# Heat flux refraction from silicon to buried oxide when the interface has a temperature jump

Heat that crosses a flat boundary between two solids can change direction. For oblique flux at a perfect interface, the ratio of the tangents of the two angles to the normal depends on the two conductivities alone. An interface resistance adds a temperature jump, and the ratio can then also depend on how the heat flux varies along the boundary. This tutorial works through a wrong calculation for a silicon film on buried oxide, finds the line that fails and repairs it.

## The law at a perfect interface

Let $x$ run along the interface and let $z$ point from silicon (medium 1, $z<0$) into oxide (medium 2, $z>0$). The field is two-dimensional and steady. Both media are isotropic, have constant conductivities $k_1$ and $k_2$, and obey Fourier's law:

$$q_{i,x}=-k_i\,\partial_x T_i,\qquad q_{i,z}=-k_i\,\partial_z T_i .$$

No heat is generated at the interface, so the normal flux is the same on both sides. Call it $q_n(x)$ and take $q_n>0$. The angle $\theta_i$ is measured from the normal and carries the sign of the lateral flux:

$$\tan\theta_i=\frac{q_{i,x}}{q_n}.$$

A perfect interface has $T_1=T_2$ at every $x$. Differentiating this equality along the interface gives $\partial_xT_1=\partial_xT_2$, hence $q_{1,x}/k_1=q_{2,x}/k_2$. Division by $q_n$ yields the refraction law

$$\frac{\tan\theta_1}{\tan\theta_2}=\frac{k_1}{k_2}\qquad(\tan\theta_2\neq0).$$

For $k_1>k_2$ and oblique flux, $|\theta_2|<|\theta_1|$: the flux bends towards the normal as it enters the poorer conductor.

## The stack

A silicon film of thickness $h=$ 200 nm lies on a buried oxide of thickness $d=$ 20 nm. The lower face of the oxide is held at a fixed temperature, and all temperatures below are rises above it. Heaters on top of the film repeat with period $\Lambda=$ 2000 nm, so that $p=2\pi/\Lambda$.

The model uses these properties:

- The film has $k_1=$ 130 W/(m K), the compiled value for silicon (Ioffe Institute, temperature not stated).
- The oxide is a model layer with an assumed conductivity $k_2=$ 1.4 W/(m K).
- The interface has an assumed resistance $R=$ 5 × 10⁻⁹ m² K/W, uniform along $x$.

The resistance is defined by the temperature jump

$$T_1(x,0)-T_2(x,0)=R\,q_n(x).$$

The temperature on the silicon face of the interface is given as

$$T_1(x,0)=T_m+T_a\cos px,$$

with $T_m=$ 2 K and $T_a=$ 0.2 K. The task is to find the flux angle in the oxide, just below the interface, at $x=\Lambda/4$.

### The normal flux

The normal flux follows from the thermal resistance seen by each part of the temperature profile.

For the uniform part, the oxide contributes $d/k_2$. For the cosine part, the steady oxide field must satisfy Laplace's equation and vanish at $z=d$. It is therefore proportional to

$$\cos px\,\frac{\sinh p(d-z)}{\sinh pd}.$$

At $z=0$, this field has unit amplitude and carries a normal flux of amplitude $k_2p\coth pd$. The oxide resistance for this part is the reciprocal, $\tanh(pd)/(k_2p)$. The interface resistance is in series with both parts, so

$$q_n(x)=q_0+q_a\cos px,$$

$$q_0=\frac{T_m}{R+d/k_2},\qquad q_a=\frac{T_a}{R+\tanh(pd)/(k_2p)}.$$

The values are $q_0=$ 1.04 × 10⁸ W/m² and $q_a=$ 1.04 × 10⁷ W/m². Since $q_a<q_0$, the normal flux points into the oxide everywhere.

### The heaters that produce this profile

The silicon field with the stated face temperature and normal flux is

$$T_1=T_m-\frac{q_0z}{k_1}+\cos px\left[T_a\cosh pz-\frac{q_a}{k_1p}\sinh pz\right].$$

At the top of the film, $z=-h$, the flux entering the silicon is

$$q_0+\left[k_1pT_a\sinh ph+q_a\cosh ph\right]\cos px .$$

The bracket equals 6.73 × 10⁷ W/m², which is smaller than $q_0$. The given profile therefore belongs to heaters that supply heat at every point of the top surface.

## A wrong attempt

**The following calculation is wrong. Its result must not be used.**

*Step 1.* The lateral flux in silicon at the interface is

$$q_{1,x}=-k_1\partial_xT_1=k_1pT_a\sin px .$$

*Step 2.* At $x=\Lambda/4$, $\sin px=1$ and $\cos px=0$, so $q_n=q_0$ and

$$\tan\theta_1=\frac{k_1pT_a}{q_0}.$$

This gives $\tan\theta_1=$ 0.788 and $\theta_1=$ 38.2°.

*Step 3.* "The interface resistance has already been counted in $q_0$. The refraction law can therefore be applied as it stands:"

$$\tan\theta_2=\frac{k_2}{k_1}\tan\theta_1 .$$

*Wrong result.* $\tan\theta_2=$ 0.00848, or $\theta_2=$ 0.486°.

## The symptom

The wrong angle implies a lateral flux in the oxide, and that flux implies a temperature profile on the oxide face. The profile can be checked against the jump condition.

Apply Step 3 at every $x$ and multiply by $q_n$:

$$q_{2,x}^{\text{wrong}}=\frac{k_2}{k_1}q_{1,x}=k_2pT_a\sin px .$$

By Fourier's law, the temperature drop along the oxide face from $x=0$ to $x=\Lambda/2$ would be

$$\int_0^{\Lambda/2}\frac{q_{2,x}^{\text{wrong}}}{k_2}\,dx=2T_a .$$

That is 0.400 K, the same drop as on the silicon face. Equal drops on the two faces require equal temperature jumps at $x=0$ and $x=\Lambda/2$.

The jump condition says otherwise:

| Position | Normal flux | Temperature jump $Rq_n$ |
|---|---|---|
| $x=0$ | $q_0+q_a$ | 0.570 K |
| $x=\Lambda/2$ | $q_0-q_a$ | 0.467 K |

The jumps differ by $2Rq_a=$ 0.104 K. The wrong attempt leaves no room for this difference.

The heat balance shows the same contradiction. An oxide face with temperature amplitude $T_a$ would draw a normal flux of amplitude $k_2pT_a\coth pd=$ 1.40 × 10⁷ W/m². The silicon delivers an amplitude of 1.04 × 10⁷ W/m². Both numbers refer to the same interface, where the normal flux must be continuous.

## The faulty line

The fault is in Step 3:

$$\tan\theta_2=\frac{k_2}{k_1}\tan\theta_1 .$$

Steps 1 and 2 use the silicon-side temperature and the normal flux, and both are correct. Step 3 also requires $\partial_xT_1=\partial_xT_2$. Differentiating the jump condition gives instead

$$\partial_xT_1-\partial_xT_2=R\,\frac{dq_n}{dx}.$$

The right-hand side is nonzero at $x=\Lambda/4$, because $dq_n/dx=-pq_a$ there. Including $R$ in the normal flux accounts for the size of the jump. It does not account for the variation of the jump along the interface, which changes the lateral flux in the oxide.

## The mended derivation

### The local law

Replace the temperature gradients by fluxes, $\partial_xT_i=-q_{i,x}/k_i$:

$$-\frac{q_{1,x}}{k_1}+\frac{q_{2,x}}{k_2}=R\,\frac{dq_n}{dx}.$$

Divide by $-q_n$:

$$\boxed{\frac{\tan\theta_1}{k_1}-\frac{\tan\theta_2}{k_2}=-\frac{R}{q_n}\frac{dq_n}{dx}}$$

This law holds for a flat interface with uniform $R$, under the premises stated at the start apart from temperature continuity. Two cases return the ordinary refraction law:

- $R=0$, so there is no jump.
- $dq_n/dx=0$ at the point considered, so the jump has no lateral gradient there.

A temperature jump by itself therefore does not alter the relation between the angles. The alteration comes from a jump that varies along the interface.

### The oxide-face temperature

For the stack, subtract the jump from the silicon-face temperature:

$$T_2(x,0)=(T_m-Rq_0)+(T_a-Rq_a)\cos px .$$

The amplitude on the oxide face is $T_a-Rq_a$. Insert the expression for $q_a$:

$$T_a-Rq_a=T_a\,\frac{\tanh(pd)/(k_2p)}{R+\tanh(pd)/(k_2p)}=\frac{T_a}{M},$$

$$M=1+k_2Rp\coth pd .$$

The length $\ell=k_2R$ is the thickness of oxide whose resistance to uniform flux equals that of the interface. Here $\ell=$ 7 nm, and

$$M=1+p\ell\coth pd$$

has the value 1.35.

### The angle in the oxide

The lateral flux on the oxide side is

$$q_{2,x}=-k_2\partial_xT_2=\frac{k_2pT_a}{M}\sin px .$$

The lateral flux in silicon remains $q_{1,x}=k_1pT_a\sin px$, and both angles share the same $q_n$. Wherever $\sin px\neq0$,

$$\boxed{\frac{\tan\theta_1}{\tan\theta_2}=\frac{k_1}{k_2}\left(1+p\ell\coth pd\right)}$$

The mean temperature $T_m$ has dropped out of this ratio, and so have the amplitude $T_a$ and the position $x$. The ratio belongs to a profile with one cosine component. Since $M$ depends on $p$, components with different periods have different factors.

At $x=\Lambda/4$, the corrected result is

$$\tan\theta_2=\frac{k_2}{k_1}\frac{\tan\theta_1}{M},$$

with $\tan\theta_2=$ 0.00628 and $\theta_2=$ 0.360°. Because $M>1$, the flux in this stack bends closer to the normal than the perfect-interface law predicts.

### Checking the repair

The temperature drop along the oxide face from $x=0$ to $x=\Lambda/2$ is now $2T_a/M=$ 0.296 K. Adding the difference of the jumps, 0.104 K, restores the silicon-face drop of 0.400 K.

The normal flux also balances. The oxide-face amplitude $T_a/M$ draws

$$k_2p\coth(pd)\,\frac{T_a}{M}=q_a,$$

which is the amplitude delivered by the silicon.

## The size of the error

The wrong and corrected results at $x=\Lambda/4$ are:

| Quantity | Wrong attempt | Corrected |
|---|---|---|
| $\tan\theta_2$ | 0.00848 | 0.00628 |
| $\theta_2$ | 0.486° | 0.360° |
| Lateral flux in oxide, W/m² | 8.80 × 10⁵ | 6.51 × 10⁵ |
| Temperature amplitude on oxide face, K | 0.2 | 0.148 |

The absolute difference between the angles is 0.126°. The relative error in $\tan\theta_2$, referred to the corrected value, is

$$\varepsilon=M-1=p\ell\coth pd ,$$

or 35.0 %. The lateral flux and the temperature amplitude on the oxide face are overstated by the same fraction. These values belong to the model, since they rest on the assumed $k_2$ and $R$.

### Dependence on oxide thickness

For $pd>0$, $\tanh pd$ is smaller than both $pd$ and 1. The error therefore has two lower bounds:

$$\varepsilon>\frac{\ell}{d},\qquad \varepsilon>p\ell .$$

As $pd\to0$ at fixed $d$, $\varepsilon$ tends to $\ell/d$, the ratio of interface resistance to oxide resistance. As $pd\to\infty$ at fixed $p$, it tends to $p\ell$. Thickening the oxide thus cannot reduce the error below $p\ell$, which is 2.20 % for the present period.

With $k_2$, $R$ and $\Lambda$ unchanged, the model gives:

| Oxide thickness $d$, nm | $\ell/d$, % | Error $\varepsilon$, % |
|---|---|---|
| 10 | 70 | 70.0 |
| 20 | 35 | 35.0 |
| 50 | 14 | 14.1 |
| 200 | 3.50 | 3.95 |
| 1000 | 0.700 | 2.21 |

The error falls with thickness because $\coth pd$ decreases. In the last row it exceeds $\ell/d$ by more than a factor of two, so the ratio of resistances alone would understate the error there.

The plot below shows the error $\varepsilon$ against the oxide thickness, together with its two lower bounds, for $k_2=$ 1.4 W/(m K), $R=$ 5 × 10⁻⁹ m² K/W and $\Lambda=$ 2000 nm. For thin oxide the error follows $\ell/d$, and for thick oxide it levels off at $p\ell$. The two bounds cross at $d=1/p=$ 318 nm, and around this thickness the error lies visibly above both.

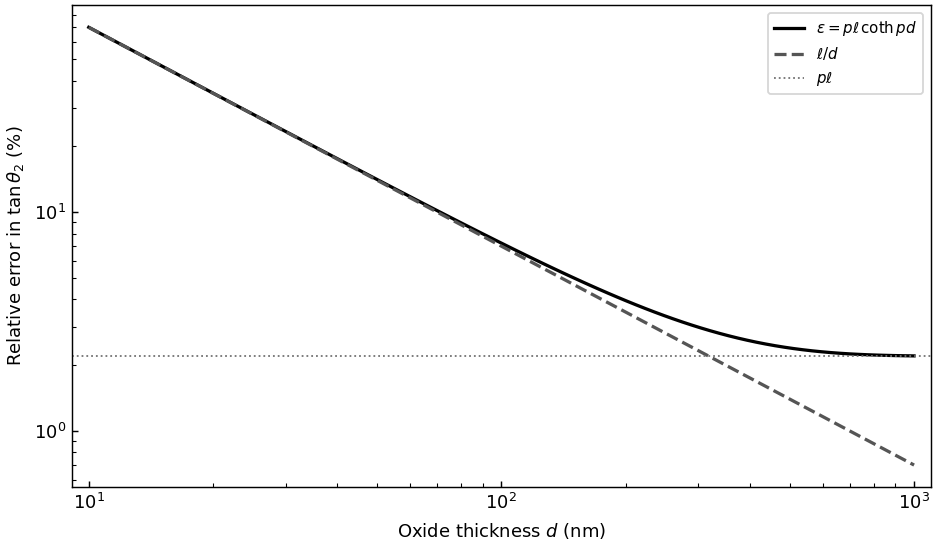

## A working procedure

1. Write the jump condition $T_1-T_2=Rq_n$ before using a refraction law.
2. Find $dq_n/dx$ at the point where the angle is needed.
3. If $R\,dq_n/dx=0$ there, use $\tan\theta_1/\tan\theta_2=k_1/k_2$.
4. Otherwise use the local law with its term in $R$.
5. Integrate the lateral temperature gradients on both faces. Their difference between two points must equal the difference of $Rq_n$ between those points.

## Practice

**Problem 1.** An interface has resistance $R>0$, but the normal flux is the same at every $x$. The silicon-face temperature falls linearly along $x$. Which refraction law applies?

*Solution.* Here $dq_n/dx=0$, so the jump $Rq_n$ is uniform. Both faces have the same lateral gradient, and the local law reduces to $\tan\theta_1/\tan\theta_2=k_1/k_2$.

**Problem 2.** In the periodic stack, the angle in the oxide is known and the angle in silicon is sought. What relative error does the perfect-interface law make in $\tan\theta_1$?

*Solution.* The unchanged law gives $(k_1/k_2)\tan\theta_2$, while the corrected law gives $M(k_1/k_2)\tan\theta_2$. The wrong value is too small by the fraction $1-1/M$, which is 26.0 % for the oxide of 20 nm. The direction of the calculation decides whether the slip overstates or understates the tangent.

**Problem 3.** With the same period and interface, how thick must the oxide be for the error $\varepsilon$ in $\tan\theta_2$ to equal 10 %?

*Solution.* Set $p\ell\coth pd=\varepsilon$ and solve for $d$:

$$d=\frac{1}{p}\,\operatorname{artanh}\frac{p\ell}{\varepsilon},\qquad p\ell<\varepsilon .$$

The condition is met, and the model gives $d=$ 71.2 nm. A thicker oxide gives a smaller error, since $\coth pd$ decreases with $d$.